## Appendix: Effective field and polarisation in an $\ell$ doublet

An electron electric dipole moment (EDM) $d_e$ shifts a molecular level by an internal effective field times a polarisation. Two two-state problems give both factors in closed form for a linear molecule with one unpaired electron in its bending mode, as in YbOH. All numerical parameters are assumed values of a model molecule.

**Conventions.** The unit vector $\mathbf n$ points along the molecular dipole $D\mathbf n$, with $D>0$. The applied field $\mathcal E>0$ points along $z$. Angular momenta are in units of $\hbar$, and $\Delta>0$ is the doublet splitting as an energy. Nuclear spins and magnetic fields are omitted, and EDM shifts are taken to first order in $d_e$.

### Internal field from s–p mixing

Let $\sigma=\pm1$ be twice the electron angular momentum projection on $\mathbf n$. Take $|s_{1/2},\sigma\rangle$ at energy 0 and $|p_{1/2},\sigma\rangle$ at $\epsilon>0$, with the phase in which the angular part of $p_{1/2}$ is $\boldsymbol\sigma\cdot\hat{\mathbf r}$ acting on that of $s_{1/2}$.

An axial potential proportional to $\cos\theta$ about $\mathbf n$ then couples them by $\sigma u$, because $\langle\sigma|\sigma_n|\sigma\rangle=\sigma$ and the angular average of $\cos^2\theta$ is $1/3$. The EDM interaction with the spherical internal field is odd under parity and a rotational scalar, so its matrix element $-d_e g$ does not depend on $\sigma$. Hence

$$H_\sigma=\begin{pmatrix}0&\sigma u-d_eg\\ \sigma u-d_eg&\epsilon\end{pmatrix},\qquad
E_\sigma=\frac{\epsilon}{2}-\sqrt{\frac{\epsilon^2}{4}+(\sigma u-d_eg)^2}$$

for the lower state. Its term linear in $d_e$ is $\sigma d_e\mathcal E_{\rm eff}$, with

$$\mathcal E_{\rm eff}=\frac{2ug}{\sqrt{\epsilon^2+4u^2}}=W_d|\Omega|,\qquad |\Omega|=\tfrac12 .$$

The field vanishes without mixing, $u=0$. Assumed values $\epsilon=$ 2 eV, $u=$ 0.4 eV and $g=$ 6 × 10¹⁰ V/cm give $\mathcal E_{\rm eff}=$ 2.23 × 10¹⁰ V/cm.

In the rotating molecule the same interaction reads $2d_e\mathcal E_{\rm eff}\,\mathbf S\cdot\mathbf n$.

### The two-state $\ell$ doublet

Keep the level $N=1$, $\ell=\pm1$, with spin $S=1/2$ and spin–rotation energy $\gamma\,\mathbf N\cdot\mathbf S$. Within fixed $N$ the projection theorem gives

$$\mathbf n=\frac{\ell\,\mathbf N}{N(N+1)}=\frac{\ell\,\mathbf N}{2}.$$

The total projection $M_J=M_N+M_S$ is conserved. For $M_J=3/2$ there are two states, $\ell=\pm1$, both with $M_N=1$ and $M_S=1/2$. They have $n_z=\pm1/2$ and $\mathbf S\cdot\mathbf n=\pm1/4$. In the order $\ell=+1,-1$,

$$H=\frac{\gamma}{2}+\frac12\begin{pmatrix}-D\mathcal E+d_e\mathcal E_{\rm eff}&-\Delta\\-\Delta&D\mathcal E-d_e\mathcal E_{\rm eff}\end{pmatrix}.$$

For $M_J=-3/2$ the Stark term changes sign relative to the EDM term. The lower levels are therefore

$$E_{\pm3/2}=\frac{\gamma}{2}-\frac12\sqrt{\Delta^2+(D\mathcal E\mp d_e\mathcal E_{\rm eff})^2}.$$

Expansion to first order in $d_e$ gives

$$\delta E_{\pm3/2}=\pm d_e\mathcal E_{\rm eff}P,\qquad
P=\frac12\frac{x}{\sqrt{1+x^2}},\qquad x=\frac{D\mathcal E}{\Delta}.$$

Here $P=\langle n_z\rangle$ in the lower level with $M_J=3/2$. Reversing both $M_N$ and $M_S$ changes the energy by $2d_e\mathcal E_{\rm eff}P$ in magnitude. The constant $\gamma$ drops out.

### Comparison with the general statement

For an $\Omega$ doublet, $n_z$ has diagonal elements $M\Omega/[J(J+1)]$, while the EDM energies are $\pm d_e\mathcal E_{\rm eff}$, since the spin is locked to $\mathbf n$. The same diagonalisation gives a shift of magnitude

$$d_e\mathcal E_{\rm eff}\frac{x}{\sqrt{1+x^2}},\qquad x=\frac{2D\mathcal E|M\Omega|}{J(J+1)\Delta}.$$

Replacing $(J,M,\Omega)$ by $(N,M_N,\ell)=(1,1,\pm1)$ reproduces $x=D\mathcal E/\Delta$. The shift acquires a further factor $|M_N\ell|/[N(N+1)]=1/2$, because the spin of the stretched state is fixed along $z$, not along $\mathbf n$. The shift of the stretched levels $M_J=\pm3/2$ thus saturates at magnitude $d_e\mathcal E_{\rm eff}/2$.

For an $N=0$ rotor with $\ell=0$, rotational constant $B$ (an energy) and spin–rotation coupling omitted, the field mixes in $N=1$, which lies $2B$ higher, through $\langle1,0|\cos\theta|0,0\rangle=1/\sqrt3$. For $D\mathcal E\ll B$ the admixed amplitude is $D\mathcal E/(2\sqrt3B)$, so

$$P_0=\frac{2}{\sqrt3}\,\frac{D\mathcal E}{2\sqrt3B}=\frac{D\mathcal E}{3B}.$$

The shift is $2M_Sd_e\mathcal E_{\rm eff}P_0$.

### Numbers

Assume $D=$ 2 debye, $\Delta/h=$ 40 MHz, $B/h=$ 7 GHz and $d_e=$ 10⁻²⁹ $e$ cm. The fields below are also chosen for the model, and $\delta E$ refers to the lower doublet level with $M_J=3/2$.

| $\mathcal E$ (V/cm) | $x$ | $P$ | $\delta E/h$ (Hz) | $P_0$ |
|---:|---:|---:|---:|---:|
| 10 | 0.252 | 0.122 | 6.58 × 10⁻⁶ | 4.79 × 10⁻⁴ |
| 40 | 1.01 | 0.355 | 1.91 × 10⁻⁵ | 0.00192 |
| 160 | 4.03 | 0.485 | 2.61 × 10⁻⁵ | 0.00767 |

At every listed field $D\mathcal E$ is below one tenth of $B$. In the limit of weak field $P=D\mathcal E/(2\Delta)$, so the doublet is more strongly polarised than the rotor by the factor $3B/(2\Delta)=$ 262. At higher field this advantage falls as $P$ approaches $1/2$.

The plot below shows $P$ and the weak-field result $P_0$ against the applied field, on logarithmic axes, for $D=$ 2 debye, $\Delta/h=$ 40 MHz and $B/h=$ 7 GHz. Both rise in proportion to $\mathcal E$ at first; around $D\mathcal E=\Delta$, at 39.7 V/cm, the doublet curve bends over towards $1/2$, while the rotor line keeps rising and the gap between them narrows.

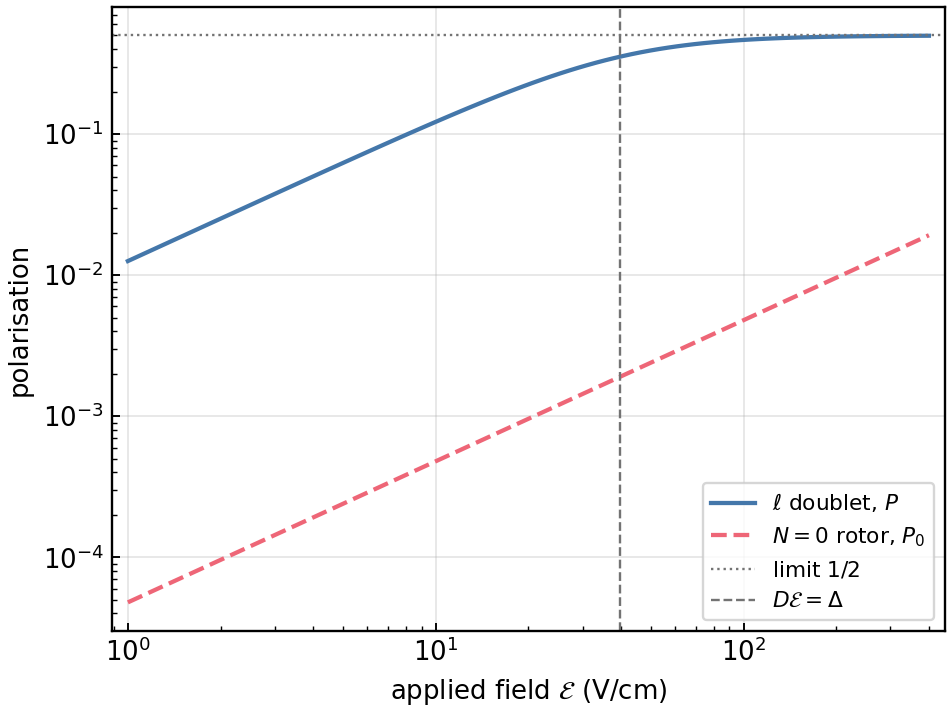

